MATRIX SHEATH THICKNESS

Conventions
• The electrode surface is the plane x = 0. Plasma fills x > 0, and all quantities depend on x alone.
• Ions are singly charged, with uniform density n₀. e > 0 is the elementary charge.
• Φ is the potential, with Φ = 0 in the undisturbed plasma, and E = −dΦ/dx. The electrode is at Φ = −V₀ with V₀ > 0.
• Te is the electron temperature expressed in volts: k_B T_e = e Te.
• m is the electron mass, M the ion mass.

PROBLEM 1. Field and potential of a bare ion layer

All electrons have left 0 < x < s. The ions there have not moved. For x > s the plasma is neutral and field-free. Find E(x) and Φ(x) in the layer.

Solution
The charge density in the layer is ρ = e n₀. Gauss's law gives

dE/dx = e n₀/ε₀.

There is no surface charge at x = s, so E is continuous and E(s) = 0. Integration from x to s gives

E(x) = −(e n₀/ε₀)(s − x).

The field is linear in x. Its negative sign means that it points towards the electrode and pulls ions onto it.

With Φ(s) = 0, the relation E = −dΦ/dx gives Φ(x) = ∫ₓˢ E(x′) dx′, hence

Φ(x) = −(e n₀/2ε₀)(s − x)².

The potential is parabolic, with zero slope at the layer edge.

PROBLEM 2. Thickness fixed by the voltage

The electrode is a conductor at −V₀. Find the thickness s₀ of the layer, the field at the electrode and the surface charge.

Solution
Set Φ(0) = −V₀ in the parabola of Problem 1:

e n₀ s₀²/(2ε₀) = V₀.

The positive root is

s₀ = √(2ε₀V₀/(e n₀)).

This is the matrix sheath thickness. It grows as √V₀ and falls as 1/√n₀. The ion mass does not enter, because the ions have not moved.

Field strength at the electrode:

E_w = |E(0)| = e n₀ s₀/ε₀ = 2V₀/s₀.

This is twice the mean field V₀/s₀, as a linear profile that ends at zero requires.

The field inside the conductor is zero, so its surface charge per area is ε₀E(0) = −e n₀ s₀. It balances the ion charge +e n₀ s₀ in the layer.

In terms of s₀ the profiles are

E(x) = −(2V₀/s₀)(1 − x/s₀),
Φ(x) = −V₀(1 − x/s₀)².

PROBLEM 3. Thickness in Debye lengths

Define λ_D = √(ε₀Te/(e n₀)), with Te in volts. Express s₀ through λ_D.

Solution
Divide the two lengths. The factor ε₀/(e n₀) cancels:

s₀/λ_D = √(2V₀/Te), so s₀ = λ_D √(2V₀/Te).

Te cancels from the product: λ_D is proportional to √Te and the root to 1/√Te. The temperature serves here as a unit of voltage and does not affect s₀.

PROBLEM 4. What a finite electron temperature changes

Replace the sharp edge by electrons in Boltzmann equilibrium, n_e = n₀ exp(Φ/Te). Keep the ions uniform. Let Φ rise monotonically to zero, with zero field, far from the electrode. Define the charge-equivalent thickness s_q as the net space charge per area divided by e n₀. Compare s_q with s₀.

Solution
Use η = −Φ/Te and ξ = x/λ_D. Poisson's equation becomes

d²η/dξ² = 1 − e^(−η).

Multiply by dη/dξ and integrate inwards from the plasma, where η = 0 and dη/dξ = 0:

½(dη/dξ)² = η − 1 + e^(−η).

The net space charge per area is

e n₀ λ_D ∫₀^∞ (1 − e^(−η)) dξ = e n₀ λ_D |dη/dξ| at ξ = 0.

With η₀ = V₀/Te this gives

s_q = λ_D √(2(η₀ − 1 + e^(−η₀))).

Divide by s₀ = λ_D√(2η₀):

s_q/s₀ = √(1 − (1 − e^(−η₀))/η₀).

The ratio is below 1, because 0 < 1 − e^(−η₀) < η₀ for η₀ > 0. It tends to 1 as η₀ → ∞. In this sense the bare ion layer is the limit V₀/Te → ∞ of the Boltzmann model.

The charge-equivalent thickness s_q is compared with the bare-layer thickness s₀, both in units of λ_D, as a function of η₀ = V₀/Te on logarithmic axes. The curve of s_q lies well below the straight line of s₀ at small η₀ and merges with it as η₀ grows. The ratio s_q/s₀ is 0.61 at η₀ = 1 and 0.95 at η₀ = 10.

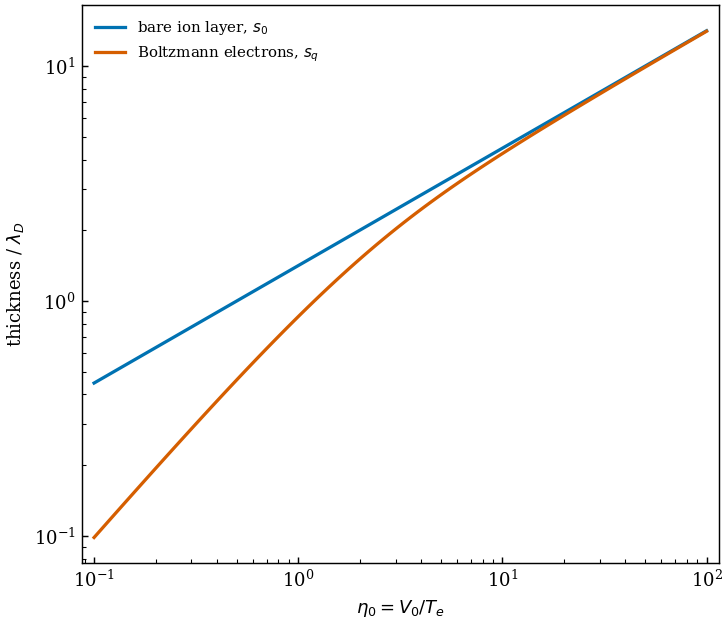

PROBLEM 5. Expelling electrons before ions move

Let the electrons be cold, collisionless, nonrelativistic and initially at rest. At t = 0 the surface charge −e n₀ s₀ is placed on the electrode and held there. A distant counter-electrode accepts the displaced electrons.

(a) When does the electron front first reach s₀?
(b) Bound the displacement of an ion, initially at rest, up to that time. Compute the field with the ions in their initial positions.

Solution
(a) Follow an electron sheet that starts at x₀ and has moved to x₀ + ξ(t); from here on ξ is a displacement. Between the electrode and the sheet lie n₀(x₀ + ξ) ions and n₀x₀ electrons per area. Gauss's law, with the surface charge included, gives the field at the sheet:

E = −(e n₀/ε₀)(s₀ − ξ).

The equation of motion m d²ξ/dt² = −eE becomes

d²ξ/dt² = ω_pe²(s₀ − ξ), ω_pe² = e²n₀/(ε₀m).

With ξ = 0 and dξ/dt = 0 at t = 0,

ξ(t) = s₀(1 − cos ω_pe t).

The starting position x₀ has dropped out. All sheets move together, so they do not cross, and the electron density beyond the front stays n₀. The front, which started at x₀ = 0, first reaches s₀ at

τ = π/(2ω_pe).

At this instant the region x < s₀ holds bare ions and the field beyond s₀ is zero. The charge distribution is that of Problem 2, so the voltage across the layer is V₀.

(b) For 0 ≤ t ≤ τ, an ion at x in the electron-free region feels the field strength (e n₀/ε₀)(s₀ − x). An ion beyond the front feels (e n₀/ε₀)(s₀ − ξ). Neither exceeds E_w = e n₀s₀/ε₀. The ion acceleration is therefore at most eE_w/M, and the displacement δ obeys

|δ| ≤ ½(eE_w/M)τ².

Insert E_w and τ. The density cancels:

|δ|/s₀ ≤ π²m/(8M).

The small mass ratio m/M thus justifies the fixed ion matrix at time τ.

PROBLEM 6. Nitrogen plasma immersion implantation

A flat target is pulsed to −V₀ with V₀ = 20 kV in a nitrogen plasma. The model plasma contains N₂⁺ as its one ion species, of mass 28 amu. Its assumed density is n₀ = 10¹⁶ m⁻³ and its assumed electron temperature is Te = 3 V. The target is treated as an infinite plane, and the charging as in Problem 5.

(a) Find s₀ directly and through λ_D.
(b) Find the electrode field, the ions per area in the layer, and the field and potential halfway through it.
(c) Evaluate the thermal correction of Problem 4 and the ion displacement bound of Problem 5.
(d) What density would halve the thickness at the same voltage?

Solution
(a) Directly,

s₀ = √(2ε₀V₀/(e n₀)) = 14.9 mm.

Through the Debye length:

λ_D = 0.129 mm,
√(2V₀/Te) = 115,
s₀ = λ_D√(2V₀/Te) = 14.9 mm.

The two routes agree.

(b) The field strength at the target is

E_w = 2V₀/s₀ = 2.69 kV/mm.

The layer contains

n₀s₀ = 1.49 × 10¹⁴ ions per m².

At x = s₀/2 the field strength has fallen to half its wall value, 1.35 kV/mm. The potential there is −V₀/4 = −5 kV. Three quarters of the voltage thus drops across the half of the layer next to the target.

(c) Here η₀ = V₀/Te = 6670. The relative reduction of the charge-equivalent thickness is

1 − s_q/s₀ = 7.50 × 10⁻⁵.

The electron front reaches s₀ after

τ = π/(2ω_pe) = 0.278 ns.

Until then each ion has moved by at most the fraction

π²m/(8M) = 2.42 × 10⁻⁵

of s₀, which is 359 nm. Within the model, both corrections are below one part in a thousand.

(d) Since s₀ ∝ 1/√n₀ at fixed V₀, half the thickness requires four times the density:

4n₀ = 4.00 × 10¹⁶ m⁻³, with s₀ = 7.43 mm.

The field at the target doubles to 5.38 kV/mm, because the same voltage drops across half the distance. The number of ions per area in the layer also doubles, since n₀s₀ ∝ √n₀.